# Activation energy from one stepped and one isothermal anneal

Dear colleague,

Your two lightly implanted germanium layers, one annealed in steps at different temperatures and the other held at a single temperature, can give you the activation energy of the damage recovery without a kinetic order and without a frequency factor. Let step $i$ of the first anneal last a time $t_s$ at the absolute temperature $T_i$. Let $\Delta t_i$ be the time in which the second layer, held at $T_a$, passes through the same change of sheet resistance. If one activation energy $E$ governs the recovery, then

$$\ln\frac{\Delta t_i}{t_s}=\frac{E}{k_B T_a}-\frac{E}{k_B T_i}.$$

Below I list the premises, prove the relation, and solve the smallest model that obeys it: one kind of defect that is either present or gone.

## What has to be true of the two layers

Let $n$ be the number of defects per unit area. I use these premises.

1. Both layers start with the same defect density $n_0$ and the same sheet resistance $R_0$.
2. The recovery follows
$$\frac{dn}{dt}=-F(n)\,e^{-E/k_BT},$$
with one energy $E$ and the same function $F$ in both layers. $F$ depends on $n$ alone, and it is continuous and positive over the range of $n$ that the anneals cover.
3. All resistances are read at one common reference temperature, at which no recovery takes place, and there each value of $R$ belongs to one value of $n$.
4. Each step is a rectangular pulse of temperature. I lift this premise further down.

The third premise lets you work with resistances throughout. If both layers show the same $R$, they have the same $n$, and you need not know what $n$ is.

## The proof

Let $n_i$ be the defect density after step $i$. Since $F$ is positive, we may divide the rate equation by it and integrate over the step:

$$\int_{n_i}^{n_{i-1}}\frac{dn}{F(n)}=t_s\,e^{-E/k_BT_i}.$$

The isothermal layer passes through the same two densities, at the clock times $t_{i-1}$ and $t_i$. With $\Delta t_i=t_i-t_{i-1}$, its rate equation gives

$$\int_{n_i}^{n_{i-1}}\frac{dn}{F(n)}=\Delta t_i\,e^{-E/k_BT_a}.$$

The left sides are the same integral. Equating the right sides and taking the logarithm gives the relation at the head of this letter. The function $F$ has dropped out, together with any constant factor in it. The order in which the step temperatures follow each other was not used.

Two uses follow at once. A single step with $T_i\neq T_a$ yields

$$E=\frac{k_B\ln(\Delta t_i/t_s)}{1/T_a-1/T_i}.$$

Two steps $i$ and $j$ at different temperatures yield

$$E=\frac{k_B\ln(\Delta t_j/\Delta t_i)}{1/T_i-1/T_j},$$

in which $T_a$ no longer appears. An error in the thermometer of the isothermal furnace therefore leaves the second estimate untouched, provided that the temperature there was constant.

## The smallest model

Take one kind of defect with two states, present and annealed out, and one thermally activated jump from the first to the second. Each defect jumps independently with the rate $\nu e^{-E/k_BT}$, so $F(n)=\nu n$. With $x=n/n_0$ and the dimensionless step strengths

$$a_i=\nu t_s e^{-E/k_BT_i},\qquad a_a=\nu t_s e^{-E/k_BT_a},$$

the stepped layer obeys

$$x_i=e^{-S_i},\qquad S_i=a_1+a_2+\dots+a_i,$$

and the isothermal layer obeys

$$x(t)=e^{-a_a t/t_s}.$$

To turn $x$ into a resistance, let each remaining defect remove one carrier from the conducting layer, and let the mobility stay fixed. If the initial damage removes a fraction $f$ of the carriers, with $0<f<1$, and $R_f$ is the resistance after complete recovery, then

$$\frac{R}{R_f}=\frac{1}{1-f x}.$$

This ratio rises steadily with $x$, so the third premise holds. Setting $x(t_i)=x_i$ gives the clock time and the interval in closed form:

$$t_i=t_s\frac{S_i}{a_a},\qquad \Delta t_i=t_s\frac{a_i}{a_a}=t_s\exp\!\left(\frac{E}{k_BT_a}-\frac{E}{k_BT_i}\right).$$

This is the general statement. Neither $\nu$ nor $f$ survives in it.

## The model in numbers

The numbers describe a model layer, not measured germanium. I assume an energy $E$ of 1.4 eV, a frequency factor $\nu$ of 10¹³ per second and a removed carrier fraction $f$ of 0.3. The stepped layer receives three steps of 600 s each, at 410 K, 430 K and 450 K. The other layer is held at 440 K. Before annealing, both have $R_0/R_f$ equal to 1.429.

In the table, the clock times come from a numerical search for the moment at which the isothermal resistance curve reaches the stepped reading. This is how you would treat measured curves. The last column comes from the general relation.

| Step | $T_i$ (K) | $R_i/R_f$ | $t_i$ (s) | $\Delta t_i$ (s) | $\ln(\Delta t_i/t_s)$ | $E/k_BT_a-E/k_BT_i$ |
|---|---|---|---|---|---|---|
| 1 | 410 | 1.407 | 40.25 | 40.25 | −2.702 | −2.702 |
| 2 | 430 | 1.297 | 294.5 | 254.2 | −0.8587 | −0.8587 |
| 3 | 450 | 1.070 | 1657 | 1363 | 0.8205 | 0.8205 |

The last two columns agree. The first two logarithms are negative because those steps are cooler than the isothermal anneal, which therefore does the same work in less than $t_s$. The third is positive for the opposite reason. From the first and third intervals alone, the two-step formula returns 1.400 eV, the energy put in.

The intervals $\Delta t_i$ must not be confused with the clock times $t_i$. Had you put $t_3/t_1$ in place of $\Delta t_3/\Delta t_1$, the same formula would have returned 1.478 eV. The clock time $t_3$ contains the work of the first two steps as well as that of the third.

## The same intervals from another kinetic law

Now let the damage consist of two equally abundant partners that annihilate when they meet. Let $n$ count the remaining pairs, and let each pair remove one carrier. Let the partners stay randomly mixed, so that the rate is proportional to $n^2$. I write $F(n)=\nu n^2/n_0$ and keep the assumed values of $\nu$, $E$ and $f$. Integration gives

$$x_i=\frac{1}{1+S_i},\qquad x(t)=\frac{1}{1+a_a t/t_s}.$$

Since $1+S<e^S$ for every positive $S$, more damage remains after each step than in the first model, and the resistance is higher. The search on the new isothermal curve gives the following.

| Step | $R_i/R_f$, independent defects | $R_i/R_f$, pairs | $\Delta t_i$ (s), pairs |
|---|---|---|---|
| 1 | 1.407 | 1.407 | 40.25 |
| 2 | 1.297 | 1.309 | 254.2 |
| 3 | 1.070 | 1.135 | 1363 |

The resistances have changed, and the intervals have not. Matching $x(t_i)=x_i$ again requires $a_a t_i/t_s=S_i$, exactly as before. The intervals thus carry the energy, while the shape of the resistance curve carries the kinetic law.

The resistance ratio $R/R_f$ of the isothermal layer is plotted against the time at $T_a$ = 440 K for both kinetic laws, with $E$ = 1.4 eV, $\nu$ = 10¹³ per second and $f$ = 0.3. The points are the stepped readings, set at the clock times found by the search. After the first step the readings of the two laws practically coincide; after the second and third they lie apart in resistance but still at the same clock time.

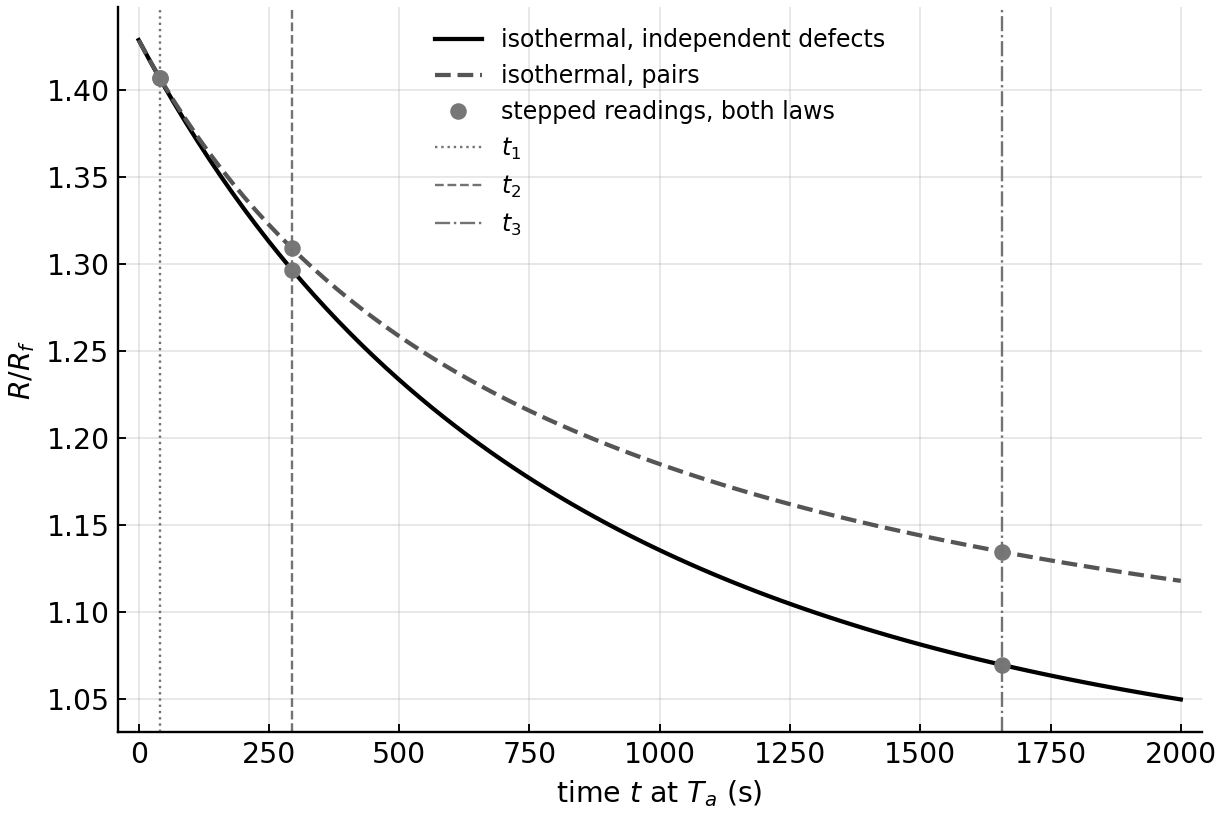

## Several rates, one energy

Suppose that half of the defects jump with the frequency factor $\nu$ and the other half with $g\nu$, where $g$ is positive, and that both halves share the energy $E$. Then

$$x=\tfrac12\left(e^{-S}+e^{-gS}\right),$$

where $S$ grows at the rate $\nu e^{-E/k_BT}$ in either anneal. This $x$ falls steadily with $S$, so each $x$ belongs to one $S$. The slope $-dx/dS$ is therefore a function of $x$ alone, which means that a suitable $F$ exists even though we have not written it down. For an assumed $g$ of 0.1, the search on the isothermal curve gives intervals of 40.25 s, 254.2 s and 1363 s, the same three values once more.

This case needs both layers to start with the same mixture. Equal total damage with different shares of the two halves would put the layers on different curves $x(S)$.

## Two energies

Now I drop the premise of one energy. Let half of the defects have an assumed energy $E_A$ of 1.35 eV and the other half an assumed $E_B$ of 1.45 eV, both with the frequency factor $\nu$ from above. Each remaining defect of either kind removes one carrier, so equal resistance still means equal total damage.

Consider the first step, which is cooler than $T_a$. To reproduce its effect on the $A$ defects, the isothermal layer needs the time

$$\Delta t_A=t_s\exp\!\left(\frac{E_A}{k_BT_a}-\frac{E_A}{k_BT_1}\right),$$

and for the $B$ defects it needs the corresponding $\Delta t_B$. Because $E_B>E_A$ and $T_1<T_a$, $\Delta t_B$ is the shorter. At $\Delta t_B$ the $B$ defects match but too many $A$ defects remain. At $\Delta t_A$ the $A$ defects match but too few $B$ defects remain. The total therefore matches at some time between the two, and the energy computed from this step lies between $E_A$ and $E_B$. The two layers then agree in total damage but not in its composition, and they enter the next interval in different states.

With the same three steps and the same $T_a$, the single-step formula gives these apparent energies:

| Step | $T_i$ (K) | $\Delta t_i$ (s) | Apparent energy (eV) |
|---|---|---|---|
| 1 | 410 | 43.74 | 1.357 |
| 2 | 430 | 259.0 | 1.370 |
| 3 | 450 | 1380 | 1.421 |

The apparent energy rises from step to step. Under the four premises it would be the same for every step. So compute $E$ separately for each step with $T_i\ne T_a$ before you fit a line. If the values differ by more than your errors allow, at least one premise is broken.

## Ramps and reading errors

For a temperature $T(t)$ that varies during the anneal, integrating the rate equation gives the equivalent time at $T_i$:

$$\tau_i=\int \exp\!\left(\frac{E}{k_BT_i}-\frac{E}{k_BT(t)}\right)dt.$$

The relation then holds with $\tau_i$ in place of $t_s$. On the isothermal side, $\Delta t_i$ is likewise the equivalent time at $T_a$, including any ramps there.

Take the one-energy model and let each step begin with a linear rise from 300 K at 1 K/s and end with a linear fall at the same rate. At 450 K, one such ramp counts as 11.8 s of annealing, and each step contains two. If you ignored the ramps of the stepped layer and used the first and third steps, your energy would be too high by

$$\delta E=\frac{k_B\ln(\tau_3/\tau_1)}{1/T_1-1/T_3},$$

which is 2.51 meV here. A factor common to all $\tau_i$ would cancel in this estimate.

A reading error acts in the same way. If the ratio $\Delta t_3/\Delta t_1$ is too large by the factor $1+\epsilon$, the energy is too large by

$$\delta E=\frac{k_B\ln(1+\epsilon)}{1/T_1-1/T_3}.$$

For an $\epsilon$ of 0.05, this is 19.4 meV. The denominator shows the remedy: the wider the spread of step temperatures, the less a given relative error in the intervals matters.

## What to do with your curves

1. Check that both layers start at the same resistance, and mark the stepped readings $R_0,R_1,R_2,\dots$ on the isothermal curve.
2. Read off the clock times $t_i$ at which the isothermal layer reaches these values, and form the differences $\Delta t_i=t_i-t_{i-1}$.
3. Plot $\ln(\Delta t_i/t_s)$ against $1/(k_BT_i)$. Under the premises the points lie on a line of slope $-E$, which crosses zero at $T_i=T_a$.
4. Use the slope for $E$ and the crossing as a check. If the isothermal furnace really stood at $T_a'$, the crossing moves to $T_a'$ and the slope remains.

Once $E$ is known, you can place the readings of both layers on the common axis $\theta=\int e^{-E/k_BT}dt$. Under the premises they fall on one curve $R(\theta)$, and the relation between $R$ and $n$ then turns its slope into the kinetic law $F(n)=-dn/d\theta$.